# Apparent activation energy of halogen uptake in a reactive diffusion layer

Mobile bromine enters a disordered brominated silicon layer at its outer surface, diffuses inward and is consumed on the way. The temperature dependence of the uptake combines two thermally activated steps. In a thin layer the apparent activation energy is that of the reaction. In a thick layer it is half the sum of the activation energies of diffusion and reaction. Both limits, and the passage between them, follow from one steady-state balance.

## Premises and conventions

The coordinate $x$ runs from the outer surface, $x=0$, to the inner boundary of the layer, $x=L$. The concentration $C(x)$ counts mobile Br atoms per volume; Br already bound in the layer is not included. Fluxes are numbers of atoms per area and time, positive toward larger $x$. The premises are:

1. The state is steady, and $C$ depends on $x$ alone.
2. Mobile Br moves by Fickian diffusion with a uniform coefficient $D$. Transport by motion of the host relative to the surface is left out of the flux.
3. Consumption is irreversible and of first order: a volume element loses $kC$ mobile atoms per volume and time, with uniform $k$.
4. The outer surface holds the concentration $C_0$.
5. The silicon beneath the layer neither admits nor consumes Br, so the flux vanishes at $x=L$.
6. With $\beta=1/(k_BT)$, where $k_B$ is the Boltzmann constant,
$$D=D_0e^{-\beta E_D},\qquad k=k_0e^{-\beta E_k}. \tag{1}$$
The prefactors $D_0,k_0$ and the energies $E_D,E_k$ do not depend on temperature.

The uptake $J$ is the flux entering at $x=0$. Its apparent activation energy is defined by
$$E_{\rm app}=-\left(\frac{\partial\ln J}{\partial\beta}\right)_{C_0,L}
=k_BT^2\left(\frac{\partial\ln J}{\partial T}\right)_{C_0,L}. \tag{2}$$
The two forms agree because $d\beta=-dT/(k_BT^2)$. The subscripts state that surface concentration and thickness are held fixed while the temperature changes.

## Balance and concentration profile

Let $j(x)$ be the local flux. In a slab between $x$ and $x+dx$, the inflow minus the outflow equals the consumption:
$$j(x)-j(x+dx)=kC(x)\,dx .$$
Division by $dx$ and the limit $dx\to0$ give $-dj/dx=kC$. Fick's law, $j=-D\,dC/dx$, then yields
$$D\frac{d^2C}{dx^2}=kC. \tag{3}$$

Define the reaction–diffusion length and the dimensionless thickness
$$\lambda=\sqrt{\frac{D}{k}},\qquad \varphi=\frac{L}{\lambda}=L\sqrt{\frac{k}{D}}. \tag{4}$$
The general solution of (3) can be written about the inner boundary:
$$C=A\cosh\frac{L-x}{\lambda}+B\sinh\frac{L-x}{\lambda}.$$
At $x=L$ its derivative is $-B/\lambda$. The zero-flux condition therefore requires $B=0$. The condition $C(0)=C_0$ gives $A=C_0/\cosh\varphi$, and hence
$$C(x)=C_0\frac{\cosh[(L-x)/\lambda]}{\cosh\varphi}. \tag{5}$$

## Uptake

Differentiation of (5) gives
$$-D\frac{dC}{dx}=\frac{DC_0}{\lambda}\frac{\sinh[(L-x)/\lambda]}{\cosh\varphi}.$$
At $x=0$ the last fraction is $\tanh\varphi$. Since $D/\lambda=\sqrt{Dk}$, the uptake is
$$J=C_0\sqrt{Dk}\,\tanh\!\left(L\sqrt{\frac{k}{D}}\right). \tag{6}$$

The total consumption gives the same result. Integration of (5) over the layer yields
$$\int_0^L kC\,dx=kC_0\lambda\tanh\varphi,$$
and $k\lambda=\sqrt{Dk}$. Thus every mobile atom that enters is consumed, as the steady state and the sealed inner boundary require.

This second form also defines an effective reacting depth:
$$J=kC_0L_{\rm eff},\qquad L_{\rm eff}=\lambda\tanh\varphi. \tag{7}$$
A layer of thickness $L_{\rm eff}$ filled uniformly to $C_0$ would consume Br at the same rate.

For small $\varphi$, the expansion $\tanh\varphi=\varphi-\varphi^3/3+\dots$ gives
$$J=kC_0L\left(1-\frac{\varphi^2}{3}+\dots\right). \tag{8}$$
The leading term contains no diffusion coefficient: the whole thickness reacts at the surface concentration. For $\varphi\to\infty$, $\tanh\varphi\to1$ and
$$J\to C_0\sqrt{Dk}. \tag{9}$$
In this limit the uptake no longer depends on $L$.

If a fixed number $\nu$ of consumed Br atoms removes one Si atom, the flux of removed silicon is $J/\nu$. The constant factor $1/\nu$ drops out of (2), so silicon removal has the same apparent activation energy as Br uptake.

## Apparent activation energy at any thickness

The logarithm of (6) is
$$\ln J=\ln C_0+\tfrac12\ln D+\tfrac12\ln k+\ln\tanh\varphi. \tag{10}$$
From (1), $d\ln D/d\beta=-E_D$ and $d\ln k/d\beta=-E_k$. At fixed $L$, equation (4) gives
$$\frac{d\ln\varphi}{d\beta}=\frac12\left(\frac{d\ln k}{d\beta}-\frac{d\ln D}{d\beta}\right)=\frac{E_D-E_k}{2}. \tag{11}$$

The last term of (10) also needs the logarithmic derivative
$$g(\varphi)=\frac{d\ln\tanh\varphi}{d\ln\varphi}
=\frac{\varphi}{\sinh\varphi\cosh\varphi}
=\frac{2\varphi}{\sinh2\varphi}. \tag{12}$$
Here the derivative of $\tanh\varphi$ is $1/\cosh^2\varphi$, and the last step uses $\sinh2\varphi=2\sinh\varphi\cosh\varphi$.

Insertion of these derivatives into (2) gives
$$E_{\rm app}=\frac{E_D+E_k}{2}+g(\varphi)\frac{E_k-E_D}{2}, \tag{13}$$
or, with the terms collected by process,
$$E_{\rm app}=\frac{1+g}{2}E_k+\frac{1-g}{2}E_D. \tag{14}$$
The two weights add to 1. They are the sensitivities $\partial\ln J/\partial\ln k$ and $\partial\ln J/\partial\ln D$ at fixed $C_0$ and $L$.

### Thin and thick limits

The series
$$\frac{1}{g}=\frac{\sinh2\varphi}{2\varphi}=\sum_{n=0}^{\infty}\frac{(2\varphi)^{2n}}{(2n+1)!}$$
starts at 1 and has positive coefficients. It increases without bound as $\varphi$ grows. Therefore $g$ falls monotonically from 1 to 0, and
$$E_{\rm app}\to
\begin{cases}
E_k, & \varphi\to0,\\[2pt]
\dfrac{E_D+E_k}{2}, & \varphi\to\infty.
\end{cases} \tag{15}$$
At every intermediate thickness, $E_{\rm app}$ lies between these values when $E_D\ne E_k$. If the two energies are equal, $E_{\rm app}$ has their common value at every thickness.

The approach to each limit follows from
$$g=1-\frac{2\varphi^2}{3}+\dots\quad(\varphi\to0),\qquad
g=\frac{4\varphi e^{-2\varphi}}{1-e^{-4\varphi}}. \tag{16}$$
The second expression holds for every $\varphi>0$. It shows that the deviation from the thick-layer energy decays as $\varphi e^{-2\varphi}$.

### Origin of the factor one half

Equation (7) separates the thick-layer uptake into a reaction rate per volume, $kC_0$, and a reacting depth, $\lambda$. The rate per volume contributes $E_k$. The depth is proportional to $\sqrt{D/k}$ and contributes $(E_D-E_k)/2$. Their sum is
$$E_k+\frac{E_D-E_k}{2}=\frac{E_D+E_k}{2}.$$

When $E_k>E_D$, heating accelerates the reaction but reduces the depth that Br reaches. The shrinking depth offsets part of the gain, so $E_{\rm app}$ is below $E_k$. When $E_D>E_k$, heating increases the depth, and the thick-layer value lies above $E_k$.

The thick-layer energy equals $E_k/2$ if $E_D=0$; otherwise it differs from $E_k/2$ by $E_D/2$. A measured thick-layer slope thus determines the reaction energy through $E_k=2E_{\rm app}-E_D$, which requires a separate value of $E_D$.

## Passage between the limits on heating

At fixed $L$, the dimensionless thickness itself changes with temperature. From (12),
$$\frac{dg}{d\ln\varphi}=g\,(1-2\varphi\coth2\varphi).$$
Together with (11) and (13), this gives
$$\frac{dE_{\rm app}}{d\beta}
=\frac{(E_k-E_D)^2}{4}\,g(\varphi)\,(2\varphi\coth2\varphi-1). \tag{17}$$
For $u>0$, $\tanh u<u$ and therefore $u\coth u>1$. The right side of (17) is positive whenever $E_D\ne E_k$. Since $\beta$ decreases on heating, $E_{\rm app}$ falls as temperature rises, whichever of the two energies is larger.

The direction of the passage does depend on their order. For $E_k>E_D$, heating increases $\varphi$ and takes the layer from thin to thick. For $E_D>E_k$, heating takes it from thick to thin.

A convenient marker of the passage is the temperature $T_\times$ at which $\varphi=1$. Equations (1) and (4) give
$$\varphi^2=\frac{L^2k_0}{D_0}e^{-\beta(E_k-E_D)},$$
so that
$$T_\times=\frac{E_k-E_D}{k_B\ln(L^2k_0/D_0)}. \tag{18}$$
A positive finite $T_\times$ exists when the numerator and the logarithm are nonzero and have the same sign.

## Role of the fixed surface concentration

The condition of fixed $C_0$ enters (13) directly. Suppose instead that $C_0=C_*e^{-\beta H}$, with constant $C_*$ and $H$. The first term of (10) then contributes $H$, and the slope measured along this path is $E_{\rm app}+H$.

Finite exchange with the gas changes the slope in another way. Let the gas supply the net flux $s(C_{\rm eq}-C_0)$. Here $s=s_0e^{-\beta E_s}$ is an exchange velocity with constant $s_0$ and $E_s$, and $C_{\rm eq}$ is a temperature-independent concentration at which the net exchange vanishes. Write (6) as $J=vC_0$, with $v=\sqrt{Dk}\tanh\varphi$. Equality of supply and uptake gives
$$C_0=\frac{s}{s+v}C_{\rm eq},\qquad J=\frac{sv}{s+v}C_{\rm eq}. \tag{19}$$

Since $d\ln s/d\beta=-E_s$ and $d\ln v/d\beta=-E_{\rm app}$, differentiation of $\ln J=\ln s+\ln v-\ln(s+v)+\ln C_{\rm eq}$ yields
$$-\frac{d\ln J}{d\beta}
=\frac{s}{s+v}E_{\rm app}+\frac{v}{s+v}E_s. \tag{20}$$
The weight of $E_{\rm app}$ is $C_0/C_{\rm eq}$. For $s/v\to\infty$, the surface concentration tends to $C_{\rm eq}$ and the fixed-concentration result (13) is recovered. For $s/v\to0$, the slope tends to the exchange energy $E_s$.

## Numerical illustration: Br at 450 K

Consider a model brominated Si layer at 450 K. Its assumed diffusion parameters are $D_0=$ 10⁻³ cm²/s and $E_D=$ 0.5 eV. The assumed reaction parameters are $k_0=$ 10¹³ s⁻¹ and $E_k=$ 0.8 eV, and the assumed surface concentration of mobile Br is $C_0=$ 10¹⁸ cm⁻³. The results below belong to this model.

Equation (1) gives $D=$ 2.51 × 10⁻⁹ cm²/s and $k=$ 1.10 × 10⁴ s⁻¹. The reaction–diffusion length is therefore $\lambda=$ 4.79 nm. For three assumed thicknesses, equations (4), (6), (12) and (13) give:

| $L$ (nm) | $\varphi$ | $g$ | $J$ (cm⁻² s⁻¹) | $E_{\rm app}$ (eV) |
|---:|---:|---:|---:|---:|
| 1 | 0.209 | 0.971 | 1.08 × 10¹⁵ | 0.796 |
| 10 | 2.09 | 0.128 | 5.09 × 10¹⁵ | 0.669 |
| 40 | 8.36 | 1.84 × 10⁻⁶ | 5.25 × 10¹⁵ | 0.650 |

The thinnest layer lies 4.28 meV below the reaction energy $E_k$. The thickest has the thick-layer value $(E_D+E_k)/2=$ 0.650 eV to within 2.75 × 10⁻⁴ meV.

The drop of $E_{\rm app}$ from $E_k$ to $(E_D+E_k)/2$ moves to thinner layers as the temperature rises. The curves show equation (13) against the thickness $L$ at 350 K, 450 K and 600 K, with the prefactors and the energies $E_D=$ 0.5 eV and $E_k=$ 0.8 eV of the model held fixed.

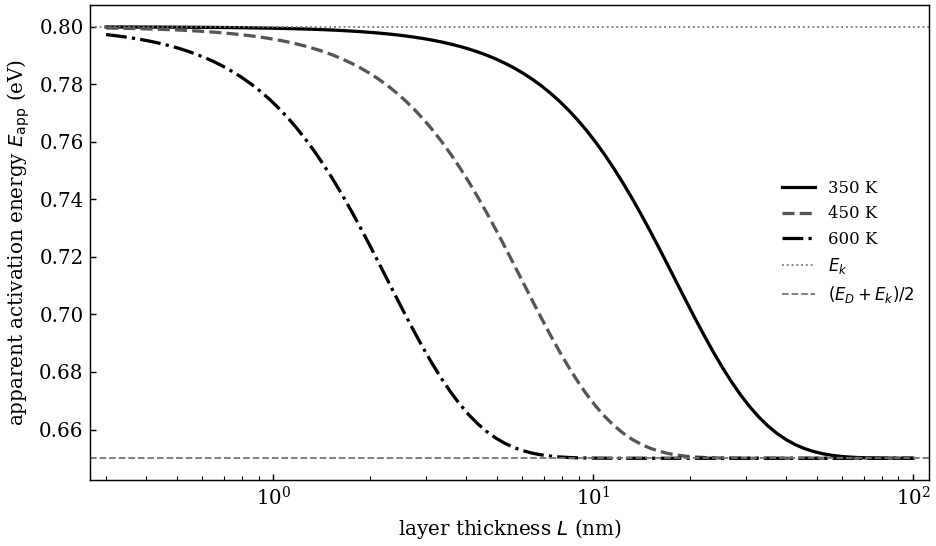

For the layer of 10 nm, equation (18) places $\varphi=1$ at 378 K, below the temperature considered. Evaluating (6) for this layer at 445 K and 455 K and taking the slope of $\ln J$ against $\beta$ between them gives 0.669 eV, compared with 0.669 eV from (13) at 450 K.